\section*{Flash half-rise time in a sealed foil: the correction from self-stress}

\paragraph{Problem.}
A foil occupies $0\le x\le L$ and holds hydrogen at a uniform number density $c_0$ and a fixed temperature $T$. At $t=0$ a further $Q$ atoms per unit area are deposited on the face $x=0$; both faces are then sealed. The diffusivity $D$ of the unstressed solid is constant.

(a) Find the rear-face signal in its two dual forms and the half-rise time, assuming that the concentration gradient alone drives the flux, and say where this assumption enters. (b) Drop it by allowing the hydrogen to strain the lattice. (c) Solve for the rear-face signal. (d) Derive the first correction to the half-rise time. (e) Evaluate it for a palladium foil with $L=50\,\mu\mathrm{m}$.

\paragraph{(a) The uncorrected result.}
Write $\xi=x/L$, $\tau=Dt/L^2$ and $c=c_0+(Q/L)\,u$, so that $u\to1$ at long times. The assumption is Fick's law, $J=-D\,\partial c/\partial x$. It enters twice. With conservation of atoms it gives $u_\tau=u_{\xi\xi}$, and it turns the sealing condition $J=0$ into $u_\xi=0$ at both faces.

The second property allows even reflection in each face, which places an image of the pulse at every $\xi=2m$. The sum of images has period 2, and Poisson summation gives its Fourier series:
\begin{equation}
u=\frac{1}{\sqrt{\pi\tau}}\sum_{m=-\infty}^{\infty}e^{-(\xi-2m)^2/4\tau}
=1+2\sum_{n=1}^{\infty}e^{-n^2\pi^2\tau}\cos n\pi\xi .
\end{equation}
At $\xi=1$ the images pair off, and the rear-face signal is
\begin{equation}\label{eq:F}
F(\tau)=1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\pi^2\tau}
=\frac{2}{\sqrt{\pi\tau}}\sum_{n=0}^{\infty}e^{-(2n+1)^2/4\tau}.
\end{equation}
The root of $F=1/2$ is $\tau_0=0.1388$, so that
\begin{equation}\label{eq:flash}
D=\tau_0\,L^2/t_{1/2}.
\end{equation}

\paragraph{(b) The flux with self-stress.}
Model the foil as a cubic single crystal with a cube axis along $x$, wide compared with $L$, free of external loads, linearly elastic and in mechanical equilibrium at each instant. Each hydrogen atom dilates the lattice isotropically by a volume $\Omega$. The elastic constants and $\Omega$ are taken independent of $c$, the solution is ideal and dilute, and we work to first order in $Q$. Tension counts as positive.

The free faces require $\sigma_{xx}=0$. An equal biaxial elastic strain $e$ in the plane is therefore accompanied by a normal elastic strain $-2C_{12}e/C_{11}$, and the in-plane stress is
\begin{equation}
\sigma=Me,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\end{equation}
Here $e$ is the total in-plane strain minus the stress-free strain $\Omega(c-c_0)/3$. Compatibility makes the total in-plane strain linear in $x$: the foil can stretch and bend. Zero resultant force and zero resultant moment fix the two coefficients. Since $\int_0^1u\,d\xi=1$,
\begin{equation}\label{eq:stress}
\sigma=\frac{M\Omega Q}{3L}\left[1+b\left(\xi-\tfrac12\right)-u\right],
\qquad b=12\int_0^1\left(\xi-\tfrac12\right)u\,d\xi .
\end{equation}
The chemical potential contains the work of insertion, $-(\Omega/3)\operatorname{tr}\boldsymbol\sigma$, where the trace equals $2\sigma$:
\begin{equation}
\mu=\mu_0+k_BT\ln c-\tfrac23\Omega\sigma,\qquad
J=-\frac{Dc}{k_BT}\frac{\partial\mu}{\partial x}.
\end{equation}
Inserting \eqref{eq:stress} and keeping first order in $Q$ gives
\begin{equation}\label{eq:flux}
J=-\frac{DQ}{L^2}\left[(1+\kappa)u_\xi-\kappa b\right],\qquad
\kappa=\frac{2M\Omega^2c_0}{9k_BT}.
\end{equation}
Fick's law is the case $\kappa=0$. The bending term $\kappa b$ is independent of $\xi$, so it drops out of the divergence of the flux but remains in the sealing condition. With $\theta=(1+\kappa)\tau$ and $\eta=\kappa/(1+\kappa)$,
\begin{equation}
u_\theta=u_{\xi\xi},\qquad u_\xi=\eta\,b(\theta)\quad\text{at }\xi=0,1 .
\end{equation}
Both steps of part (a) have changed: the clock runs faster by the factor $1+\kappa$, and even reflection no longer satisfies the boundary conditions.

\paragraph{(c) The rear-face signal.}
Take the Laplace transform in $\theta$, marked by a hat, with variable $s=q^2$. The pulse is a unit impulse of flux at the front face, so
\begin{equation}
\hat u_\xi(0)=\eta\hat b-1,\qquad \hat u_\xi(1)=\eta\hat b .
\end{equation}
Put $y=\xi-\frac12$ and $\hat u=A\cosh qy+B\sinh qy$. The odd part alone contributes to the moment $b$:
\begin{equation}
\hat b=Bq\,g\cosh\frac q2,\qquad
g=\frac{12(1-2Y)}{s},\qquad Y=\frac{\tanh(q/2)}{q}.
\end{equation}
The difference of the boundary conditions gives $2Aq\sinh(q/2)=1$, and their sum gives $2Bq(1-\eta g)\cosh(q/2)=-1$. At the rear face, therefore,
\begin{equation}\label{eq:full}
\hat u(1)=\frac{\coth(q/2)}{2q}-\frac{Y}{2(1-\eta g)} .
\end{equation}
For $\eta=0$ this is $1/(q\sinh q)$, the transform of \eqref{eq:F}. Expansion in $\eta$ gives
\begin{equation}\label{eq:first}
u(1,\theta)=F(\theta)-\eta W(\theta)+O(\eta^2),\qquad
\hat W=\frac{6Y(1-2Y)}{s}.
\end{equation}
Because $Y(0)=1/2$, the transform $\hat W$ is regular at $s=0$. It has double poles at $s=-k^2$, with $k=\pi,3\pi,5\pi,\dots$, near which
\begin{equation}
Y=\frac{4}{s+k^2}+\frac1{k^2}+O(s+k^2).
\end{equation}
The residues of $e^{s\theta}\hat W$ sum to
\begin{equation}\label{eq:W}
W(\theta)=\sum_{k}\left(\frac{192\,\theta}{k^2}+\frac{288}{k^4}-\frac{24}{k^2}\right)e^{-k^2\theta}.
\end{equation}

For short times use large $q$, where $Y=1/q$ up to exponentially small terms. Then $\hat W\simeq6/q^3-12/q^4$, and
\begin{equation}
W\simeq12\left(\sqrt{\theta/\pi}-\theta\right).
\end{equation}
The image series in \eqref{eq:F} vanishes faster than any power of $\theta$, so the correction dominates at early times, and the rear concentration first falls \emph{below} $c_0$. The sign follows from \eqref{eq:flux}: initially $b=-6$, so ahead of the pulse the flux points towards the front face.

\paragraph{(d) The half-rise time.}
The final level is still $u=1$. Set $\theta=\tau_0+\delta$ in \eqref{eq:first} and require $u=1/2$; to first order, $\delta=\eta W(\tau_0)/F'(\tau_0)$. Returning to $\tau=\theta/(1+\kappa)$ and using $\eta=\kappa+O(\kappa^2)$,
\begin{equation}\label{eq:result}
t_{1/2}=\frac{\tau_0L^2}{D}\left[1+\gamma\kappa+O(\kappa^2)\right],\qquad
\gamma=\frac{W(\tau_0)}{\tau_0F'(\tau_0)}-1 .
\end{equation}
The series give $W(\tau_0)=0.8196$ and $F'(\tau_0)=4.688$, hence $\gamma=0.260$. The faster clock contributes $-\kappa$ to the relative shift, and bending contributes $+1.26\,\kappa$. Bending outweighs the faster clock, so the half-rise is delayed. Replacing $D$ by $(1+\kappa)D$ in \eqref{eq:flash} would give the wrong sign.

To measure the remainder, invert \eqref{eq:full} without expanding. The partial fractions $Y=\sum_k4/(s+k^2)$ give $g=96\sum_k1/[k^2(s+k^2)]$. Thus $g$ is non-real for non-real $s$, and $0<g\le1$ for $s\ge0$. As $0<\eta<1$, the zeros of $1-\eta g$ lie on the negative real axis, at $s=-4z_j^2$, where $z_j$ are the positive roots of $\tan z=z+z^3/(3\eta)$. The residues yield
\begin{equation}\label{eq:modes}
u(1,\theta)=1+2\sum_{m=1}^{\infty}e^{-4m^2\pi^2\theta}
-\sum_j\frac{2z_j^2\,(3\eta+z_j^2)}{(3\eta+z_j^2)^2-9\eta}\,e^{-4z_j^2\theta}.
\end{equation}

\paragraph{(e) The palladium foil.}
Take $T=300$ K and the compiled room-temperature values $C_{11}=227.1$ GPa and $C_{12}=176.04$ GPa (listed by Blaschke), which give $M=130$ GPa. The remaining parameters are assumed: $D=40\,\mu\mathrm{m}^2/\mathrm{s}$, $\Omega=3$~\AA$^3$ and $c_0=0.5\,\mathrm{nm}^{-3}$. The following figures are therefore those of the model foil.

The coupling is $\kappa=0.0314$. Without stress, $t_{1/2}=8.674$ s. Equation \eqref{eq:result} lengthens this to $8.745$ s, a relative shift of $0.82\,\%$. Solving $u=1/2$ with \eqref{eq:modes} gives $8.741$ s, a shift of $0.77\,\%$, so all higher orders together contribute $-0.047$ percentage points.

The first-order signal \eqref{eq:first} has its early minimum at $t=1.7$ s, where it lies below the starting level by $2.3\,\%$ of the final rise.

The change $u-F(\tau)$ that self-stress makes in the rear-face signal is plotted against $\tau$ from \eqref{eq:first} for $\kappa=0.0314$, as the sum of a gain from the faster clock, $F(\theta)-F(\tau)$, and a loss from bending, $-\eta W(\theta)$. Bending acts almost alone at early times and produces the dip, whereas at late times the two parts nearly cancel. At $\tau_0$ their sum is still negative, so the half-rise is delayed.

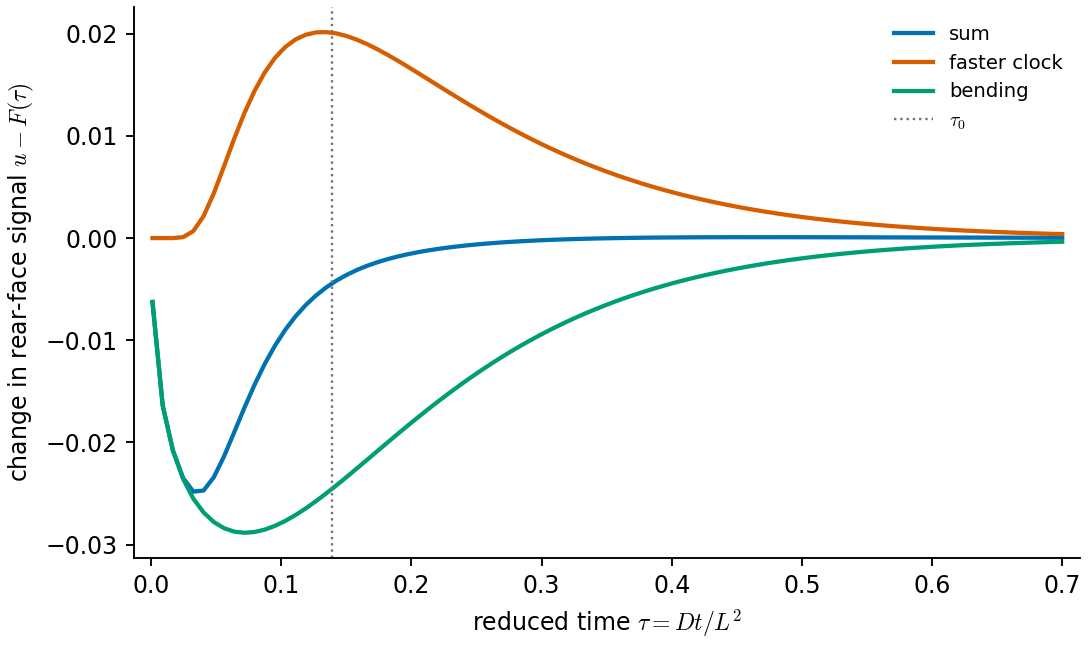

Applied to this foil, the uncorrected formula \eqref{eq:flash} returns $D(1-\gamma\kappa)$ to first order and so underestimates the diffusivity by $0.8\,\%$. This fraction is proportional to $M\Omega^2c_0/T$ and independent of $L$, $D$ and $Q$, so neither a thinner foil nor a weaker pulse reduces it.